# Partial pressures over a congruently effusing binary compound

## What I want to fix

A solid AB in equilibrium with A(g) and B₂(g) gives me one equation, its equilibrium constant, for two unknown partial pressures. When the solid sits in an effusion cell and loses vapour of its own composition, the atom balance gives the second equation. I want both pressures in terms of the equilibrium constant, and the equilibrium constant in terms of a weighed loss.

## Premises and conventions

1. The vapour consists of A atoms and B₂ molecules. Both are ideal gases at the cell temperature $T$.
2. The gas in the cell is in equilibrium with the solid, and its velocities follow the Maxwell–Boltzmann distribution.
3. The orifice is ideal: an opening of area $S$ in a wall of zero thickness, narrow enough that molecules pass it without colliding. Every molecule that reaches the opening leaves, and none returns.
4. The solid is a single phase AB$_{1+\delta}$ of uniform composition with $|\delta|\le\delta_m$. I take the limit $\delta_m\to 0$ while the chemical potential of B still spans a finite range across the phase. The congruent state lies inside that range.
5. The chemical potentials of the solid do not depend on pressure.
6. The gas in the cell holds so few atoms that changes in its content drop out of the atom balance. I take this limit before $\delta_m\to0$.

The standard pressure is $p^0$. I write

$$x=\frac{p_A}{p^0},\qquad y=\frac{p_{B_2}}{p^0},\qquad \rho=\left(\frac{M_A}{M_{B_2}}\right)^{1/2}.$$

$M_{B_2}$ is the molar mass of the molecule, twice that of the atom B. The masses of single particles are $m_A$ and $m_{B_2}$, so $\rho^2=m_A/m_{B_2}$ as well. Fluxes $J_i$ count particles per area and time.

## Step 1: the equilibrium constant

I first check that a small departure from stoichiometry leaves the equilibrium condition intact. For AB$_{1+\delta}$ at fixed temperature and pressure, the Gibbs–Duhem relation per mole of A reads

$$d\mu_A+(1+\delta)\,d\mu_B=0,$$

so

$$d(\mu_A+\mu_B)=-\delta\,d\mu_B .$$

In a stable single phase $\mu_B$ rises with the content of B. Integrating between two compositions therefore gives

$$|\Delta(\mu_A+\mu_B)|\le\delta_m\,|\Delta\mu_B| .$$

The right side vanishes as $\delta_m\to0$. Across the phase, $\mu_A+\mu_B$ then keeps one value, the molar Gibbs energy $\mu^0_{AB}$ of the stoichiometric solid. The separate potentials $\mu_A$ and $\mu_B$ can still shift against each other, and this is the freedom that effusion will use up.

Equilibrium with the gas requires

$$\mu_A=\mu_A^0+RT\ln x,\qquad \mu_B=\tfrac12\left(\mu_{B_2}^0+RT\ln y\right).$$

The factor ½ is there because one B₂ molecule carries two B atoms. I add the two equations and set the sum equal to $\mu^0_{AB}$:

$$\mu^0_{AB}=\mu_A^0+\tfrac12\mu_{B_2}^0+RT\ln\left(x\,y^{1/2}\right).$$

For the reaction AB(s) → A(g) + ½ B₂(g), the standard Gibbs energy is $\Delta_rG^0=\mu_A^0+\tfrac12\mu_{B_2}^0-\mu_{AB}^0$. Hence

$$x\,y^{1/2}=K,\qquad K=\exp\left(-\frac{\Delta_rG^0}{RT}\right).$$

This is the first equation. $K$ is a pure number because both pressures are divided by $p^0$.

## Step 2: the flux through the orifice

Let $z$ point out of the cell. For a species with particle mass $m$ and number density $n$, the fraction of particles with normal velocity between $v$ and $v+dv$ is

$$f(v)\,dv=\left(\frac{m}{2\pi k_BT}\right)^{1/2}\exp\left(-\frac{mv^2}{2k_BT}\right)dv .$$

In a time $dt$, the particles of this group that cross the opening come from a column of height $v\,dt$, with $v>0$. The flux is therefore

$$J=n\int_0^\infty v f(v)\,dv .$$

The integral without its prefactor is elementary:

$$\int_0^\infty v\exp\left(-\frac{mv^2}{2k_BT}\right)dv=\frac{k_BT}{m}.$$

Multiplication by the prefactor gives

$$J=n\left(\frac{k_BT}{2\pi m}\right)^{1/2}.$$

With $n=p/(k_BT)$ I get

$$J=\frac{p}{\sqrt{2\pi m k_BT}} .$$

At equal partial pressure, the heavier species leaves in smaller numbers, by the inverse square root of its mass.

## Step 3: the atom balance, and why the cell settles

Let the solid contain $N_A$ atoms of A and $N_B=(1+\delta)N_A$ atoms of B. Premise 6 lets me charge the whole loss to the solid:

$$\frac{dN_A}{dt}=-SJ_A,\qquad \frac{dN_B}{dt}=-2SJ_{B_2}.$$

I differentiate $1+\delta=N_B/N_A$:

$$\frac{d\delta}{dt}=\frac{1}{N_A}\frac{dN_B}{dt}-\frac{N_B}{N_A^2}\frac{dN_A}{dt}
=\frac{S}{N_A}\left[(1+\delta)J_A-2J_{B_2}\right].$$

Congruent effusion means that the composition of the solid stays put, so the bracket is zero. In the limit $\delta_m\to0$ this becomes

$$J_A=2J_{B_2}.$$

I also want to know whether the cell moves towards this state. Along the equilibrium curve $x=Ky^{-1/2}$, the bracket in the same limit is proportional to

$$D(y)=\frac{K}{\sqrt{m_A\,y}}-\frac{2y}{\sqrt{m_{B_2}}},$$

and its slope is

$$D'(y)=-\frac{K}{2\sqrt{m_A}\,y^{3/2}}-\frac{2}{\sqrt{m_{B_2}}}<0 .$$

So $D$ falls steadily from positive to negative values and has a single zero $y^*$. If $y<y^*$, A leaves too fast, the solid gains in B relative to A, $\mu_B$ rises, and $y$ rises with it. If $y>y^*$, every sign is reversed. The congruent state attracts the cell from both sides.

## Step 4: the partial pressures

I insert the flux of Step 2 into $J_A=2J_{B_2}$:

$$\frac{p_A}{\sqrt{2\pi m_Ak_BT}}=\frac{2p_{B_2}}{\sqrt{2\pi m_{B_2}k_BT}} .$$

The common factor $\sqrt{2\pi k_BT}$ cancels, which leaves

$$p_A=2\,p_{B_2}\left(\frac{M_A}{M_{B_2}}\right)^{1/2},\qquad\text{or}\qquad x=2\rho y .$$

With $x\,y^{1/2}=K$ this becomes

$$\boxed{K=2\left(\frac{M_A}{M_{B_2}}\right)^{1/2}\left(\frac{p_{B_2}}{p^0}\right)^{3/2}}$$

Solving for $y$, and then using $x=2\rho y$, I find

$$\frac{p_{B_2}}{p^0}=\left(\frac{K}{2\rho}\right)^{2/3},\qquad
\frac{p_A}{p^0}=(2\rho)^{1/3}K^{2/3}.$$

The product $x\,y^{1/2}$ of these two expressions is $(2\rho)^{1/3}K^{2/3}\,K^{1/3}(2\rho)^{-1/3}=K$, as it must be.

The vapour that leaves has one A atom per B atom. The vapour that stays in the cell has $p_A/(2p_{B_2})=\rho$ atoms of A per atom of B. The gas inside is thus richer in the element whose vapour species is heavier, and this excess makes up for its slower escape.

## Step 5: a second route to the same state

The total number of particles leaving per area and time, along the equilibrium curve, is proportional to

$$\Phi(y)=\frac{K}{\sqrt{m_A\,y}}+\frac{y}{\sqrt{m_{B_2}}} .$$

Its derivative is

$$\Phi'(y)=-\frac{K}{2\sqrt{m_A}\,y^{3/2}}+\frac{1}{\sqrt{m_{B_2}}} ,$$

which vanishes when $K=2\rho y^{3/2}$. The second derivative, $\frac{K}{\sqrt{m_A}}\,\frac{3}{4y^{5/2}}$, is positive. At given $K$, the congruent state is therefore the state of least total particle flux. This gives me an independent numerical check: I can minimise $\Phi$ without using the atom balance.

The total pressure has its minimum elsewhere. Setting the derivative of $Ky^{-1/2}+y$ to zero gives $K=2y^{3/2}$, hence $x=2y$. This is the state of a closed, initially evacuated vessel in which stoichiometric AB evaporates and the remaining solid is still AB: the gas then holds two A atoms per B₂ molecule. I mark its pressures with "cl":

$$\frac{p_{B_2}}{p_{B_2}^{\rm cl}}=\rho^{-2/3}=\left(\frac{M_{B_2}}{M_A}\right)^{1/3},\qquad
\frac{p_A}{p_A^{\rm cl}}=\rho^{1/3}=\left(\frac{M_A}{M_{B_2}}\right)^{1/6}.$$

The two cases share one $K$ and differ in their atom balance: the closed vessel fixes the composition of the gas inside, the effusion cell that of the gas going out.

## Step 6: from a weighed loss to K

The mass lost per area and time is

$$g=m_AJ_A+m_{B_2}J_{B_2}=(2m_A+m_{B_2})\,J_{B_2},$$

where I used $J_A=2J_{B_2}$. Inserting the flux and solving for the pressure gives

$$p_{B_2}=\frac{g\,\sqrt{2\pi m_{B_2}k_BT}}{2m_A+m_{B_2}} .$$

A loss $\Delta m$ in a time $t$ means $g=\Delta m/(St)$. One weighing at known $S$, $t$ and $T$ thus yields $p_{B_2}$, the boxed equation yields $K$, and $\Delta_rG^0=-RT\ln K$ follows.

The temperature dependence comes out just as directly. The factor $2\rho$ does not depend on temperature, so the van 't Hoff equation $d\ln K/d(1/T)=-\Delta_rH^0/R$ gives

$$\frac{d\ln p_{B_2}}{d(1/T)}=\frac{d\ln p_A}{d(1/T)}=-\frac{2}{3}\,\frac{\Delta_rH^0}{R}.$$

Since $g$ is proportional to $p_{B_2}T^{-1/2}$, the quantity $\ln(g\sqrt T)$ has the same slope against $1/T$. To get the enthalpy of the reaction written for one A atom, I multiply the measured slope by $-3R/2$.

## Numerical illustration: CdTe at 850 K

I take A = Cd and B = Te, with Cd atoms and Te₂ molecules as the vapour of the model. The atomic masses are 112.41 amu for Cd and 127.60 amu for Te, and the standard pressure is 100000 Pa. For the reaction CdTe(s) → Cd(g) + ½ Te₂(g) I use an assumed standard Gibbs energy of 130 kJ/mol at this temperature. The orifice has an assumed area of 1 mm². The pressures and losses below are results of this model.

**Equilibrium constant.** $K=\exp(-\Delta_rG^0/RT)$ = 1.03 × 10⁻⁸.

**Mass factor.** $\rho=(M_{\rm Cd}/M_{\rm Te_2})^{1/2}$ = 0.664, so $p_{\rm Cd}/p_{\rm Te_2}=2\rho$ = 1.33.

**Pressures and fluxes.** The formulas of Steps 2, 4 and 5 give:

| Quantity | Cd | Te₂ |
|---|---|---|
| Pressure in the effusion cell (Pa) | 0.519 | 0.391 |
| Pressure in a closed vessel, same $K$ (Pa) | 0.595 | 0.298 |
| Particle flux through the orifice (1/(m² s)) | 4.42 × 10²¹ | 2.21 × 10²¹ |

The Cd flux is twice the Te₂ flux, so equal numbers of Cd and Te atoms leave. Inside the cell there are 1.51 Te atoms in the gas for each Cd atom. The total pressure is 0.910 Pa in the effusion cell and 0.893 Pa in the closed vessel. The closed vessel has the lower total, as Step 5 requires.

The flux through the orifice is plotted against the Te₂ pressure along the equilibrium curve, with $T$ = 850 K and $\Delta_rG^0$ = 130 kJ/mol held fixed. The curves for Cd atoms and Te atoms cross at the congruent pressure of 0.391 Pa, and the total flux of particles, Cd atoms plus Te₂ molecules, has its minimum at the same pressure. To the left of the crossing Cd leaves too fast, to the right Te does, so the cell is driven back to it from both sides.

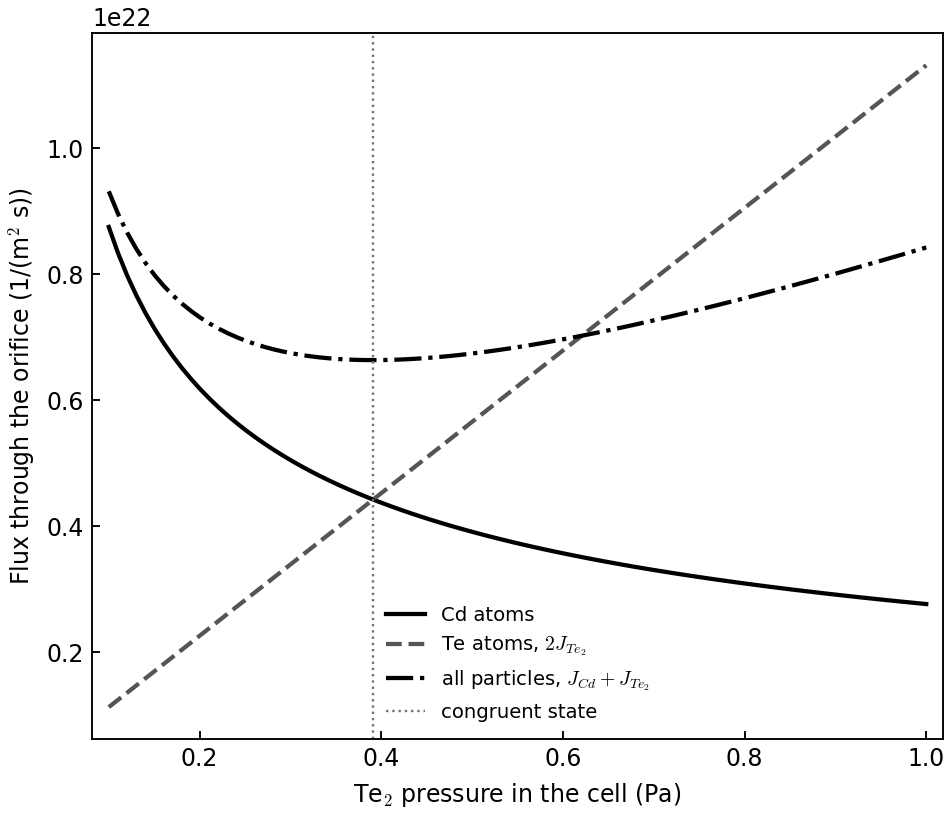

**Weighed loss.** The mass flux is $g$ = 0.00176 kg/(m² s). In 3600 s the cell loses 6.35 mg. Put back into Step 6, this loss returns a Te₂ pressure of 0.391 Pa and a standard Gibbs energy of 130 kJ/mol, the value I started from.